\section*{The Takahashi solution of the nearest-neighbour fluid}

\textbf{Premises and notation.} Identical classical particles of mass $m$ move on a line at temperature $T$, with $\beta=1/(k_BT)$. Particle $0$ is fixed at $x_0=0$, and $N$ mobile particles keep the order $0<x_1<\dots<x_N$. Each particle interacts with its immediate neighbours and with no other, through a potential $\phi$ of the gap $r_i=x_i-x_{i-1}$. The potential is infinite for $r<d$, where $d\ge0$ is the hard-core diameter. For $r>d$ it is finite, piecewise continuous and bounded below.

A constant force $P$ pushes particle $N$ towards the origin. In one dimension this force is the pressure: $P>0$ is compression and $P<0$ is tension. We write $p=\beta P$, $L=x_N$ for the length, $\rho=N/\langle L\rangle$ for the density and $\Lambda=\sqrt{2\pi\hbar^2\beta/m}$ for the thermal wavelength, and define
\begin{equation}\label{eq:omega}
\Omega(s)=\int_0^\infty e^{-sr-\beta\phi(r)}\,dr .
\end{equation}
A prime denotes the derivative with respect to $s$ at fixed $T$. A state is called admissible if this integral converges for all real $(s,\beta)$ in a neighbourhood of the point $(p,\beta)$. The results below hold for admissible states.

\subsection*{Problem 1. The chemical potential}

(a) Evaluate the partition function at fixed $N$, $P$ and $T$, and find the chemical potential. (b) Find the admissible pressures for a potential that vanishes at large $r$ and for one that grows as $r^2$.

\textbf{Solution.} (a) The applied force adds $PL$ to the energy. Each momentum integral gives a factor $1/\Lambda$. The integration runs over a single ordering of the particles, so no factor $1/N!$ appears:
\begin{equation}
\Delta_N=\frac{1}{\Lambda^N}\int_{0<x_1<\dots<x_N}
\exp\Big[-px_N-\beta\sum_{i=1}^N\phi(x_i-x_{i-1})\Big]dx_1\cdots dx_N .
\end{equation}
Take the gaps as new variables. The Jacobian matrix is triangular with unit diagonal, each gap runs independently from $0$ to $\infty$, and $x_N=r_1+\dots+r_N$. The integrand becomes a product, and
\begin{equation}\label{eq:delta}
\Delta_N=\prod_{i=1}^N\frac{1}{\Lambda}\int_0^\infty e^{-pr_i-\beta\phi(r_i)}\,dr_i
=\left[\frac{\Omega(p)}{\Lambda}\right]^N .
\end{equation}
The Gibbs energy $G=-k_BT\ln\Delta_N$ is proportional to $N$. The chemical potential is therefore $\mu=G/N$ for every $N$:
\begin{equation}\label{eq:mu}
\beta\mu=-\ln\frac{\Omega(\beta P)}{\Lambda}.
\end{equation}

(b) Since $\phi$ is bounded below, the integrand of \eqref{eq:omega} is at most a constant times $e^{-sr}$, and every $P>0$ is admissible. If $\phi\to0$ at large $r$, the integral diverges for $s\le0$, so such a fluid has no equilibrium state under tension. If $\phi$ grows as $r^2$, the Gaussian factor makes the integral converge for every $s$, and every real $P$ is admissible.

\subsection*{Problem 2. The equation of state}

Find the distribution of a gap, the density and the derivative $d\rho/dP$ at fixed $T$. Evaluate them for hard rods, for which $\phi=0$ at $r>d$.

\textbf{Solution.} The product form \eqref{eq:delta} shows that the gaps are independent random variables with the common probability density
\begin{equation}\label{eq:f}
f(r)=\frac{e^{-pr-\beta\phi(r)}}{\Omega(p)} .
\end{equation}
Each derivative of \eqref{eq:omega} with respect to $s$ brings down a factor $-r$. The mean gap $\ell=\langle r\rangle=\langle L\rangle/N$ is thus
\begin{equation}\label{eq:eos}
\ell=\frac1\rho=-\frac{\Omega'(\beta P)}{\Omega(\beta P)} .
\end{equation}
This is the equation of state. Differentiating \eqref{eq:mu} gives $\partial\mu/\partial P=\ell$, the Gibbs--Duhem relation at fixed temperature. The variance of a gap is
\begin{equation}\label{eq:var}
\sigma^2=\frac{\Omega''(p)}{\Omega(p)}-\left[\frac{\Omega'(p)}{\Omega(p)}\right]^2=-\frac{d\ell}{dp}.
\end{equation}
With $d\rho=-\rho^2\,d\ell$ and $dp=\beta\,dP$ it follows that
\begin{equation}\label{eq:comp}
\frac{d\rho}{dP}=\beta\rho^2\sigma^2 .
\end{equation}
The variances of independent gaps add. The length therefore has the variance $N\sigma^2$, and its relative fluctuation $\sigma/(\ell\sqrt N)$ vanishes as $N\to\infty$.

For hard rods $\Omega(s)=e^{-sd}/s$. Equations \eqref{eq:eos} and \eqref{eq:var} give
\begin{equation}\label{eq:rods}
\ell=d+\frac1p,\qquad \sigma=\frac1p,\qquad P=\frac{\rho k_BT}{1-\rho d}.
\end{equation}

\subsection*{Problem 3. Absence of a phase transition}

Define a phase transition as a point at which $\mu(T,P)$, taken in the limit $N\to\infty$, is not analytic. Show that no admissible state is such a point, and that $0<d\rho/dP<\infty$.

\textbf{Solution.} Equation \eqref{eq:mu} does not contain $N$, so the limit leaves it unchanged, and the question concerns the single integral $\Omega$.

Choose a closed rectangle in the real $(s,\beta)$ plane, centred on the state and so small that the integral converges at its four corners. At fixed $r>d$ the exponent $-sr-\beta\phi(r)$ is linear in $s$ and $\beta$, so the integrand takes its largest value on the rectangle at a corner. The sum of the four corner integrands is therefore an integrable bound on the whole rectangle. The same bound holds for complex $s$ and $\beta$ whose real parts lie in the rectangle, because the imaginary parts do not change the modulus of the integrand.

An integral of holomorphic functions with a common integrable bound is holomorphic and may be differentiated under the integral sign. Hence $\Omega$ is analytic in both variables, and all moments of $f$ are finite. At real arguments $\Omega$ is positive, so its logarithm is analytic too. Since $\Lambda$ and $p=\beta P$ are analytic for $T>0$, so is $\mu(T,P)$. In particular the length per particle $\partial\mu/\partial P$ and the entropy per particle $-\partial\mu/\partial T$ are continuous: there is no density jump and no latent heat.

The density $f$ is positive on the whole half-line $r>d$, so $\sigma^2>0$, and $\sigma^2$ has just been shown to be finite. Equation \eqref{eq:comp} then gives
\begin{equation}\label{eq:stable}
0<\frac{d\rho}{dP}<\infty .
\end{equation}
The left inequality excludes a loop in the isotherm. The right inequality excludes a point with $dP/d\rho=0$, and with it a coexistence plateau or a critical point.

\subsection*{Problem 4. The pair distribution function}

In the infinite system let $\rho g(x)\,dx$ be the mean number of particles between $x$ and $x+dx$ to the right of a given particle. Find the Laplace transform $\hat g(s)=\int_0^\infty e^{-sx}g(x)\,dx$ and its behaviour at small $s$. Invert it for hard rods.

\textbf{Solution.} The distance to the $n$th neighbour is a sum of $n$ independent gaps. Its probability density $f_n$ is the $n$-fold convolution of $f$:
\begin{equation}
f_1=f,\qquad f_{n+1}(x)=\int_0^x f_n(x-r)f(r)\,dr .
\end{equation}
Every particle on the right is the $n$th neighbour for one value of $n$, so
\begin{equation}\label{eq:shells}
\rho g(x)=\sum_{n=1}^\infty f_n(x).
\end{equation}
Multiplying \eqref{eq:f} by $e^{-sr}$ shifts $p$ to $s+p$. The transform of the gap density is therefore
\begin{equation}\label{eq:fhat}
\hat f(s)=\frac{\Omega(s+p)}{\Omega(p)},
\end{equation}
and by the convolution theorem that of $f_n$ is $\hat f^{\,n}$. For $\operatorname{Re}s>0$ we have $|\hat f(s)|\le\langle e^{-r\operatorname{Re}s}\rangle<1$. The geometric series converges to $\rho\hat g=\hat f/(1-\hat f)$, that is,
\begin{equation}\label{eq:ghat}
\hat g(s)=\frac{\Omega(s+\beta P)}{\rho\,[\Omega(\beta P)-\Omega(s+\beta P)]}.
\end{equation}
Equations \eqref{eq:mu}, \eqref{eq:eos} and \eqref{eq:ghat} are the Takahashi solution: the one function $\Omega$ fixes both the thermodynamics and the pair structure.

At small $s$ the moment expansion $\hat f=1-s\ell+\tfrac12s^2(\ell^2+\sigma^2)+O(s^3)$ gives
\begin{equation}
\hat g(s)=\frac1s+\frac{\sigma^2-\ell^2}{2\ell}+O(s).
\end{equation}
The pole $1/s$ is the transform of the uncorrelated value $g=1$.

For hard rods $\hat f=p\,e^{-sd}/(p+s)$. The function $(p+s)^{-n}$ is the transform of $x^{n-1}e^{-px}/(n-1)!$, and the factor $e^{-nsd}$ shifts $x$ by $nd$. With the unit step function $\Theta$,
\begin{equation}
g(x)=\frac1\rho\sum_{n=1}^\infty\Theta(x-nd)\,
\frac{p^n(x-nd)^{n-1}}{(n-1)!}\,e^{-p(x-nd)} .
\end{equation}
For $d>0$ the term $n=1$ gives the contact value $g(d^+)=p/\rho=1/(1-\rho d)$.

\subsection*{Problem 5. The structure factor}

For real $k\ne0$ define $S(k)=\lim_{N\to\infty}N^{-1}\langle|\sum_{j=1}^Ne^{-ikx_j}|^2\rangle$. Express $S$ through $\Omega$, find its limit $S(0)$ as $k\to0$, and show that there is no Bragg peak.

\textbf{Solution.} Put
\begin{equation}\label{eq:chi}
\chi(k)=\int_0^\infty e^{-ikr}f(r)\,dr=\frac{\Omega(p+ik)}{\Omega(p)} .
\end{equation}
There are $N-n$ pairs separated by $n$ gaps, and each contributes $\chi^n$ and its complex conjugate. Before the limit the expression therefore equals $1+2\operatorname{Re}\sum_{n=1}^{N-1}(1-n/N)\chi^n$. For $k\ne0$ the phase of $e^{-ikr}$ varies over the half-line on which $f>0$, so $|\chi|<1$. The sum converges, and
\begin{equation}\label{eq:S}
S(k)=1+2\operatorname{Re}\frac{\chi}{1-\chi}=\frac{1-|\chi|^2}{|1-\chi|^2}.
\end{equation}
A Bragg peak would require this quantity to grow in proportion to $N$ at some $k\neq0$. The limit is finite at every such $k$, so there is none.

At small $k$ the moment expansion gives $|\chi|^2=1-k^2\sigma^2+O(k^4)$ and $|1-\chi|^2=k^2\ell^2+O(k^4)$. Together with \eqref{eq:comp},
\begin{equation}\label{eq:S0}
S(0)=\frac{\sigma^2}{\ell^2}=k_BT\,\frac{d\rho}{dP},
\end{equation}
which is the compressibility sum rule. The $n$th neighbour lies at the mean distance $n\ell$ with the standard deviation $\sigma\sqrt n$, and this spread equals one spacing at
\begin{equation}\label{eq:nstar}
n_*=\frac{\ell^2}{\sigma^2}=\frac{1}{S(0)} .
\end{equation}

\subsection*{Problem 6. The harmonic-bond chain}

Neighbours are joined by springs of stiffness $\kappa$ and rest length $a>d$, so that $\phi(r)=\tfrac12\kappa(r-a)^2$ for $r>d$. Find $\Omega$, $\mu$, $\ell$ and $\sigma$ for either sign of $P$. Obtain the limits of strong tension and strong compression.

\textbf{Solution.} By Problem 1 every real $P$ is admissible. Introduce the thermal width $w$, the Hooke length $\ell_0$ and its scaled distance $t$ from the core:
\begin{equation}
w=\sqrt{\frac{k_BT}{\kappa}},\qquad \ell_0=a-\frac P\kappa=a-pw^2,\qquad t=\frac{\ell_0-d}{w}.
\end{equation}
Completing the square gives
\begin{equation}
sr+\frac{(r-a)^2}{2w^2}=\frac{(r-a+sw^2)^2}{2w^2}+sa-\frac{s^2w^2}{2}.
\end{equation}
With the normal distribution function $\Phi(z)=\tfrac12\operatorname{erfc}(-z/\sqrt2)$, the integral over $r>d$ is
\begin{equation}\label{eq:omh}
\Omega(s)=\sqrt{2\pi}\,w\,e^{-sa+s^2w^2/2}\,\Phi\!\left(\frac{a-d}{w}-sw\right).
\end{equation}
At $s=p$ the argument of $\Phi$ is $t$. Let $t_0=(a-d)/w$ be its value at zero force. The thermal wavelength cancels from the difference $\delta\mu=\mu(P)-\mu(0)$, and \eqref{eq:mu} yields
\begin{equation}\label{eq:muh}
\delta\mu=Pa-\frac{P^2}{2\kappa}-k_BT\ln\frac{\Phi(t)}{\Phi(t_0)} .
\end{equation}
Define $\eta(t)=e^{-t^2/2}/[\sqrt{2\pi}\,\Phi(t)]$. It is the logarithmic derivative of $\Phi$ and obeys $d\eta/dt=-\eta(t+\eta)$. Since $dt/dp=-w$, equations \eqref{eq:eos} and \eqref{eq:var} become
\begin{equation}\label{eq:lh}
\ell=\ell_0+w\eta=d+w(t+\eta),\qquad \sigma^2=w^2\,[1-\eta(t+\eta)] .
\end{equation}
Both $\eta$ and $t+\eta=(\ell-d)/w$ are positive. Hence $\ell>\ell_0$ and $\sigma<w$: the core makes the mean bond longer than the Hooke length and raises its stiffness $-dP/d\ell=k_BT/\sigma^2$ above $\kappa$.

Under strong tension $t\to\infty$, so that $\Phi\to1$ and both $\eta$ and $t\eta$ tend to zero. Then $\ell-\ell_0\to0$ and $\sigma\to w$, which is Hooke's law with the spring constant $\kappa$.

For strong compression use the variable $y=(r-d)/w>0$. By \eqref{eq:f} its probability density is
\begin{equation}\label{eq:y}
w f(d+wy)=\eta(t)\,e^{ty-y^2/2}.
\end{equation}
For $t<0$ the variable $v=|t|y$ has a density proportional to $e^{-v-v^2/(2t^2)}$. As $t\to-\infty$, dominated convergence with the bound $e^{-v}$ shows that the mean and the variance of $v$ both tend to $1$. Therefore
\begin{equation}\label{eq:hard}
\ell-d\simeq\sigma\simeq\frac{w}{|t|}=\frac{k_BT}{P-\kappa(a-d)} .
\end{equation}
This is the hard-rod result \eqref{eq:rods}, with the pressure reduced by the force $\kappa(a-d)$ that the spring carries at contact.

\subsection*{Problem 7. Correlations in the stretched chain}

Write down $\hat g$ for the harmonic-bond chain. Find $g$ and $S$ under strong tension, and bound the error made in the gap distribution by omitting the core.

\textbf{Solution.} Inserting \eqref{eq:omh} into \eqref{eq:fhat} gives $\hat f=e^{-s\ell_0+s^2w^2/2}\,\Phi(t-sw)/\Phi(t)$. For either sign of $P$, equation \eqref{eq:ghat} then reads
\begin{equation}
\hat g(s)=\ell\left[e^{s\ell_0-s^2w^2/2}\,\frac{\Phi(t)}{\Phi(t-sw)}-1\right]^{-1}.
\end{equation}
Let $f_G$ be the Gaussian density on the whole line with mean $\ell_0$ and variance $w^2$. Its weight below $d$ is $\epsilon=1-\Phi(t)$. The true density is zero below $d$ and equals $f_G/\Phi(t)$ above. Each of the two regions contributes $\epsilon$ to the integrated difference, so
\begin{equation}
\int_{-\infty}^\infty|f-f_G|\,dr=2\epsilon .
\end{equation}
It follows that $\chi$ differs from the Gaussian value $e^{-ik\ell_0-k^2w^2/2}$ by at most $2\epsilon$. Convolution with a probability density does not increase the integral of an absolute value. Replacing one factor at a time thus shows that $f_n$ differs from the $n$-fold convolution of $f_G$ by at most $2n\epsilon$ in the same sense.

Under strong tension $\epsilon\to0$. Means and variances add under convolution, so the shells of \eqref{eq:shells} take the Gaussian form
\begin{equation}
\rho g(x)\simeq\sum_{n=1}^\infty\frac{1}{\sqrt{2\pi n}\,w}\exp\left[-\frac{(x-n\ell_0)^2}{2nw^2}\right],
\end{equation}
and \eqref{eq:S} becomes
\begin{equation}
S(k)\simeq\frac{\sinh(k^2w^2/2)}{\cosh(k^2w^2/2)-\cos k\ell_0}.
\end{equation}
At the first reciprocal-lattice wavenumber $k_1=2\pi/\ell\simeq2\pi/\ell_0$ the cosine equals $1$, and
\begin{equation}\label{eq:peak}
S(k_1)\simeq\coth\frac{\pi^2w^2}{\ell_0^2}.
\end{equation}
Tension increases $\ell_0$ and leaves $w$ unchanged, so it raises this value.

\subsection*{Problem 8. A model chain from tension to compression}

Take a model chain with the assumed parameters $\kappa=60$ eV/nm$^2$, $a=0.30$ nm and $d=0.25$ nm, at $T=300$ K. Compute $\ell$, $\sigma$, $\delta\mu$, $S(0)$ and $S(k_1)$ at zero force and at $P=-6$, $4$ and $10$ eV/nm. Compare with the limiting laws, and decide whether a phase transition separates the stretched chain from the compressed one.

\textbf{Solution.} The thermal energy is $k_BT=0.0259$ eV, the width is $w=0.0208$ nm, and the spring force at contact is $\kappa(a-d)=3$ eV/nm. The values of $\ell$ and $\sigma$ follow from \eqref{eq:lh}, $\delta\mu$ from \eqref{eq:muh} and $S(0)$ from \eqref{eq:S0}. For $S(k_1)$ we integrate \eqref{eq:chi} numerically with the density \eqref{eq:y} and insert the result in \eqref{eq:S}. The model gives:

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$P$ (eV/nm) & $t$ & $\ell$ (nm) & $\sigma$ (nm) & $\delta\mu$ (eV) & $S(0)$ & $S(k_1)$\\
\hline
$-6$ & $7.23$ & $0.4000$ & $0.0208$ & $-2.10$ & $0.00269$ & $37.6$\\
$0$ & $2.41$ & $0.3005$ & $0.0202$ & $0$ & $0.00452$ & $22.4$\\
$4$ & $-0.80$ & $0.2618$ & $0.0098$ & $1.11$ & $0.00141$ & $71.9$\\
$10$ & $-5.62$ & $0.2535$ & $0.0034$ & $2.64$ & $1.80 \times 10^{-4}$ & $563$\\
\hline
\end{tabular}
\end{center}

Under the tension the Gaussian weight inside the core is $\epsilon=2.5 \times 10^{-13}$. Hooke's law gives $\ell_0=0.4000$ nm and \eqref{eq:peak} gives $S(k_1)=37.6$, both in agreement with the first row. At zero force the core lengthens the mean bond by $w\eta=4.6 \times 10^{-4}$ nm beyond its rest length.

Both compressive forces exceed $\kappa(a-d)$, so the Hooke length lies inside the core, while the mean gap stays above $d$. At the larger force $\ell-d=0.00349$ nm, and the limiting law \eqref{eq:hard} gives $0.00369$ nm, which is larger by $5.8$ per cent. The stiffness $k_BT/\sigma^2$ is there $37.2$ times the spring constant.

By \eqref{eq:nstar} the spread of a neighbour's position reaches one spacing at $n_*=221$ bonds at zero force, $371$ under the tension and $5550$ under the larger compression. Both loads thus increase $n_*$, and both raise $S(k_1)$. The tension increases $n_*$ because $\ell$ grows by a larger factor than $\sigma$, the compression because $\sigma$ shrinks by a larger factor than $\ell$.

Every real force is admissible for this chain, so Problem 3 applies along the whole isotherm. At any $T>0$ the chain passes from the Hooke regime to the hard-rod regime with an analytic chemical potential and a finite, positive $d\rho/dP$, and no phase transition separates the two.

The passage from one regime to the other is seen in the isotherm \eqref{eq:lh} of the model chain at $T=300$ K, drawn as the force $P$ against $\ell-d$ on a logarithmic axis, with the four tabulated states marked. The isotherm follows Hooke's law when $\ell-d$ is several times $w=0.0208$ nm and approaches the hard-rod law \eqref{eq:hard} when $\ell-d$ is much smaller than $w$. Near the contact force $\kappa(a-d)=3$ eV/nm both limiting laws fail, and the exact curve joins them smoothly, with neither a plateau nor a loop.

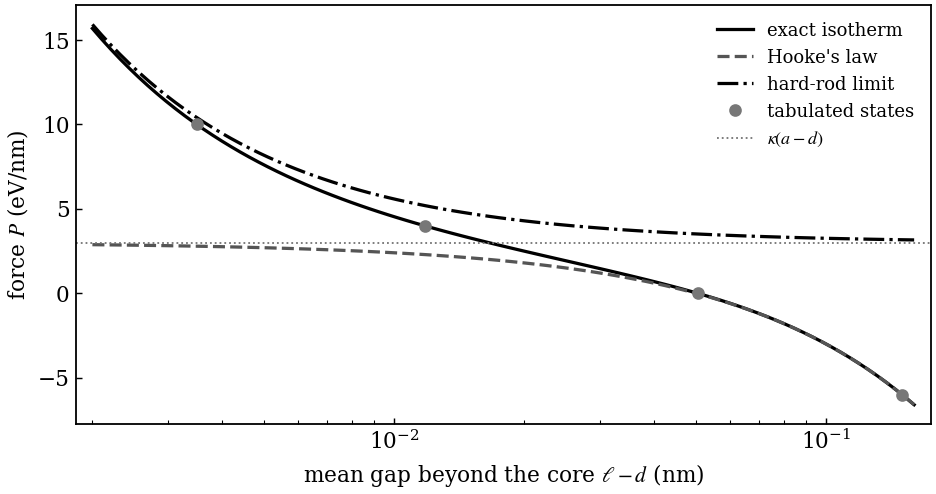

